APPENDIX: DENSITY-TIME SCALING OF COHERENCE IN A DILUTE DIPOLAR BATH

1. Statement

A point-like central spin interacts with a random continuum bath of one spin species at number density n. All couplings are secular dipolar couplings, and ideal pulses are applied at fixed fractions of the total evolution time t. The averaged coherence W(n, t) then depends on density and time through their product:

W(n, t) = F(n t).

The free-induction time T₂* and the Hahn-echo time T₂, each defined by decay to 1/e, are therefore both proportional to 1/n. The premises are listed in section 2, the scaling is derived in sections 3 to 5, and sections 6 to 8 work out explicit cases.

2. Premises and conventions

Spin operators are dimensionless, and a spin S with gyromagnetic ratio γ has the magnetic moment ħγS. The static field points along z. The central spin S has spin 1/2 and sits at the origin. The N bath spins I_i have spin 1/2 and sit at positions r_i inside a ball of radius R.

(a) Couplings. Define the dipolar function

G(r) = (1 − 3cos²θ)/|r|³ = (x² + y² − 2z²)/|r|⁵,

where θ is the angle between r and the z axis. The Hamiltonian is

H/ħ = D Σ_i G(r_i) S_z I_iz + D′ Σ_{i<j} G(r_i − r_j) K_ij,   (1)

K_ij = I_iz I_jz − ¼(I_i⁺ I_j⁻ + I_i⁻ I_j⁺),

D = μ₀ħγ_S γ_I/(4π),   D′ = μ₀ħγ_I²/(4π).

The Zeeman terms are proportional to S_z and to Σ_i I_iz. Both operators commute with H, because K_ij conserves I_iz + I_jz. Passing to the frame that rotates at the two Larmor frequencies removes the Zeeman terms and leaves (1) unchanged. All states and pulses below are specified in that frame.

(b) Pulses. Pulse k, with k = 1, …, m, is an instantaneous rotation P_k of the central spin, applied at time λ_k t with 0 ≤ λ₁ ≤ … ≤ λ_m ≤ 1. The number m, the rotations P_k and the fractions λ_k do not depend on n or t.

(c) Initial state. The central spin starts in the eigenstate of S_x with eigenvalue +1/2. The bath starts in the fully mixed state, with density matrix 2^(−N) times the identity. The coherence of one configuration is C_N = 2⟨S⁺⟩ at time t, and |C_N| ≤ 1 because S has spin 1/2.

(d) Positions. The bath positions follow a Poisson law of uniform density n. The number N in the ball thus has a Poisson distribution with mean M = (4π/3)nR³ and, for given N, the positions are independent and uniform in the ball.

(e) Infinite bath. The averaged coherence has a limit when the radius of the ball tends to infinity. Section 6 proves this premise for free induction in a frozen bath; elsewhere it is assumed.

3. Scaling of one configuration

Measure positions in units of n^(−1/3):

r_i = n^(−1/3) x_i.

The function G is homogeneous of degree −3, so

G(n^(−1/3) x) = n G(x).   (2)

Every term of (1) contains exactly one factor G. Hence

H({r_i}) = n h({x_i}),   (3)

where h is the expression (1) with each r_i replaced by x_i. The density does not appear in h.

Between pulses k and k + 1 the evolution operator is

exp[−i(λ_{k+1} − λ_k) t H/ħ] = exp[−i(λ_{k+1} − λ_k) s h/ħ],   s = n t.   (4)

The same holds for the first interval, with λ₀ = 0, and for the last, with λ_{m+1} = 1. The full evolution operator is the ordered product of these exponentials and the fixed rotations P_k. It therefore depends on the x_i and on s, with no further dependence on n or t. The initial state and the operator S⁺ contain neither n nor t, so

C_N({r_i}; t) = c_N({x_i}; s).   (5)

The fixed fractions enter at (4). With pulses at prescribed absolute times t_k, the same step gives a function of n t and of all the products n t_k.

4. Scaling of the average

By premise (d), the average over the ball is

W_R(n, t) = e^(−M) Σ_N (M^N/N!) ⟨C_N({r_i}; t)⟩_R,   (6)

where ⟨…⟩_R averages over N independent uniform positions in the ball of radius R. Configurations with two coincident positions, or with a bath spin at the origin, have probability zero. Since |C_N| ≤ 1, the series converges absolutely and its magnitude is at most 1.

Under r_i = n^(−1/3) x_i, uniform positions in the ball of radius R become uniform positions in the ball of radius X = n^(1/3) R. The mean number becomes M = (4π/3)X³. Both the distribution of N and the distribution of the x_i are thus fixed by X. Inserting (5) into (6) gives

W_R(n, t) = F_X(n t),   X = n^(1/3) R,   (7)

with one family of functions F_X for all densities. Equation (7) is an identity for a finite ball.

At fixed n, R → ∞ is equivalent to X → ∞. By premise (e) the limit F(s) of F_X(s) exists, and therefore

W(n, t) = F(n t).   (8)

The function F depends on the pulse sequence, on D and on D′, but not on n.

5. Coherence times

For a given sequence define T(n) as the infimum of the times t > 0 at which |W(n, t)| ≤ 1/e. Let s₁ be the infimum of the s > 0 at which |F(s)| ≤ 1/e, and let it be positive and finite. Since W(n, t) = F(n t), the condition on t is the condition on s = n t, and

T(n) = s₁/n.   (9)

Free induction has no pulse. The Hahn echo has one π rotation about x at λ₁ = 1/2. Each sequence has its own function F and its own threshold, s* and s_E respectively:

T₂* = s*/n,   T₂ = s_E/n.   (10)

It follows that n T₂*, n T₂ and the ratio T₂/T₂* are independent of density.

6. Explicit free induction in a frozen bath

Set D′ = 0 and write A_i = D G(r_i). The Hamiltonian is then ħS_z Σ_i A_i I_iz. The two states of the central spin acquire a relative phase Σ_i A_i I_iz t, and each I_iz equals ±1/2 with equal probability. The coherence of one configuration is

C_N = Π_i cos(A_i t/2).   (11)

Let q be the average of cos(A t/2) over one uniform position in the ball. The factors in (11) are independent, so (6) gives

W_R = e^(−M) Σ_N (Mq)^N/N! = e^(−M(1−q)) = exp{−n ∫_ball d³r [1 − cos(A(r)t/2)]}.   (12)

At large r the integrand is at most A²t²/8, which falls as r^(−6), and near the origin it is at most 2. The integral therefore converges as R → ∞, which proves premise (e) for this case.

To evaluate it, put u = cosθ and κ = |D| t |1 − 3u²|/2. The cosine is even, so cos(At/2) = cos(κ/r³). For a lower radius r₀ > 0 and κ > 0, substitute y = κ/r³, for which r² dr = −κ dy/(3y²). With Y = κ/r₀³ this gives

∫_{r₀}^∞ r² [1 − cos(κ/r³)] dr = (κ/3) ∫₀^Y (1 − cos y)/y² dy.   (13)

Integration by parts turns the last integral into

∫₀^Y (sin y)/y dy − (1 − cos Y)/Y.   (14)

As r₀ → 0, Y → ∞; the first term tends to π/2 by the Dirichlet integral and the second tends to zero. The radial integral over all r is thus πκ/6, which also holds at κ = 0.

The expression 1 − 3u² changes sign at u = ±1/√3. Splitting the remaining angular integral there gives

∫₋₁¹ |1 − 3u²| du = 8/(3√3).   (15)

The azimuthal integration contributes 2π. The exponent in (12) is therefore

n · 2π · (π/6) · (|D| t/2) · 8/(3√3) = [4π²/(9√3)] n |D| t.   (16)

The averaged free-induction signal is an exponential:

W = exp(−t/T₂*),   1/T₂* = [4π²/(9√3)] |D| n.   (17)

This is a function of n t, as (8) requires, with s* = 9√3/(4π²|D|).

The frozen bath is also the limit D′/D → 0 at fixed D and t in any finite ball. For each configuration without coincident positions C_N is continuous in D′, because it is built from exponentials of finite matrices. Since |C_N| ≤ 1, dominated convergence carries the limit through the average (6).

7. Explicit echo of two bath spins

In a frozen bath the Hahn echo does not decay. With D′ = 0 the Hamiltonians for the two states of the central spin are opposite, H₋ = −H₊, and the π pulse exchanges them at half time, so the two evolutions cancel. Echo decay in this model requires D′ ≠ 0.

For two bath spins the echo can be written in closed form. Let A₁ and A₂ be the central couplings, δ = A₁ − A₂, and b = D′G(r₁ − r₂). For S_z = ±1/2 the bath Hamiltonian is

H_±/ħ = ±½(A₁I_1z + A₂I_2z) + b K₁₂.   (18)

With U_± = exp(−iH_± t/(2ħ)), the echo coherence is

C₂ = ¼ Tr[(U₊U₋)† U₋U₊].   (19)

The states ↑↑ and ↓↓ are eigenstates of both H₊ and H₋. Their phases cancel in (19), and each contributes 1 to the trace. In the space of ↑↓ and ↓↑, with Pauli matrices σ,

H_±/ħ = −b/4 ± (δ/4)σ_z − (b/4)σ_x.   (20)

The constant −b/4 cancels in (19). The rest is a rotation about one of two unit vectors e_±, which are parallel to (−b, 0, ±δ). With φ = t√(b² + δ²)/8,

U_± = cosφ − i sinφ (e_±·σ),

up to the cancelled phase. The products U₋U₊ and U₊U₋ differ by the sign of the term containing (e₋ × e₊)·σ, whose coefficient has magnitude sin²φ. This term is orthogonal to the remaining vector part, which is parallel to e₊ + e₋. Because each product is unitary, half the trace in this space is

1 − 2 sin⁴φ |e₊ × e₋|²,   |e₊ × e₋| = 2|bδ|/(b² + δ²).   (21)

Averaging over all four bath states yields

C₂ = 1 − [4b²δ²/(b² + δ²)²] sin⁴[t√(b² + δ²)/8].   (22)

At fixed scaled positions x₁ and x₂, both b and δ are proportional to n. The prefactor is then independent of n, and the argument of the sine is proportional to n t. Equation (22) thus displays the scaling (5) for an echo with interacting bath spins.

8. A centre of finite size

Suppose the coupling contains a fixed length ℓ. In scaled positions this length becomes n^(1/3)ℓ, and the average is a function of both n t and nℓ³. For free induction in a frozen bath the effect of the second variable can be bounded.

Let the coupling inside a core r < r₀ be replaced by any real function a(r) multiplying S_z I_z, for instance one that includes a contact term. The exponent in (12) then changes by

n ∫_core d³r [cos(At/2) − cos(at/2)].

The bracket has magnitude at most 2, so the change has magnitude at most

ε = (8π/3) n r₀³.   (23)

With T₂* from (17), the altered exponent lies between t/T₂* − ε and t/T₂* + ε. For ε < 1 it stays below 1 for all t < (1 − ε)T₂*, and it is at least 1 at t = (1 + ε)T₂*. The altered 1/e time therefore lies between (1 − ε)T₂* and (1 + ε)T₂*. Since ε is proportional to n, dilution narrows this relative interval.

9. Numerical illustration: a compact deep centre in silicon

Consider a model of a compact deep centre in silicon at two ²⁹Si fractions, 0.08 percent and 0.005 percent. The host has an assumed site density of 5 × 10²² cm⁻³. The ²⁹Si nuclei are represented by spins 1/2 with an assumed gyromagnetic ratio of magnitude 5.3 × 10⁷ s⁻¹ T⁻¹. The centre has an assumed g factor of 2, so that |γ_S| = gμ_B/ħ, and an assumed core radius of 0.5 nm. All results below belong to this model.

The two bath densities are 4.00 × 10¹⁹ cm⁻³ and 2.50 × 10¹⁸ cm⁻³. The coupling constant is |D| = 9.83 × 10⁴ nm³ s⁻¹, and D′/|D| = 3.01 × 10⁻⁴. The free-induction times are evaluated for the frozen bath, D′ = 0. Equation (17) gives

T₂* = 0.100 ms at 0.08 percent,
T₂* = 1.61 ms at 0.005 percent.

The core bound (23) is ε = 0.0419 at the higher fraction and ε = 0.00262 at the lower one. Whatever diagonal coupling acts inside the core, the first free-induction time stays between 0.0962 ms and 0.105 ms, and the second between 1.60 ms and 1.61 ms.

For the echo, D′ is kept and the centre is treated as point-like. Let the Hahn-echo time at the higher fraction have the assumed value T₂ = 30 ms. The density falls by a factor of 16, and (10) gives

T₂ = 480 ms at 0.005 percent.

The product n T₂ is the same at both fractions, and so is the product n T₂* of the point-like centre.

On logarithmic axes the two coherence times fall along parallel straight lines of slope −1 as the ²⁹Si fraction rises, with T₂ longer than T₂* by the same factor of 299 throughout. Plotted are the Hahn-echo time T₂, scaled by (10) from the assumed 30 ms at 0.08 percent, and the free-induction time T₂* of the frozen bath from (17). Both curves are for the point-like centre, with the site density, the gyromagnetic ratio of the nuclei and the g factor of the centre held at the values above.

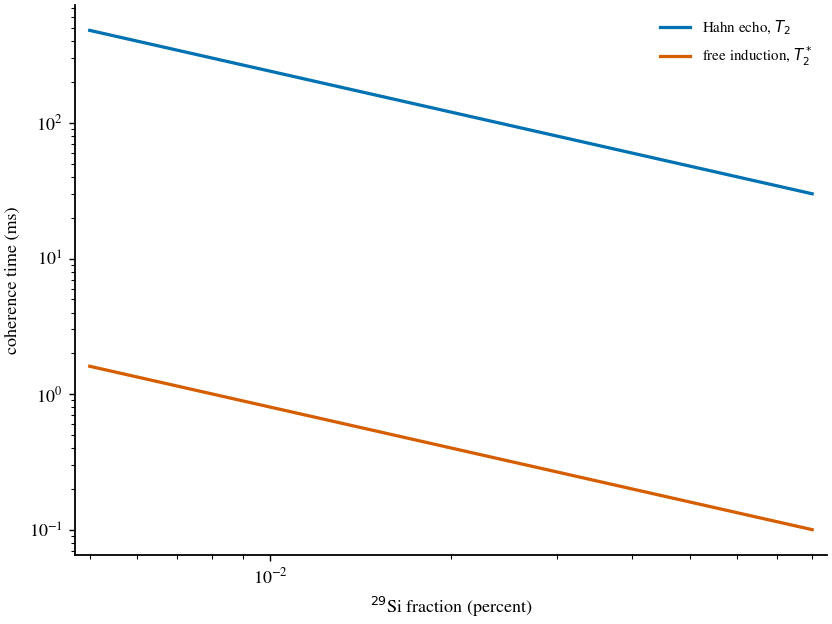

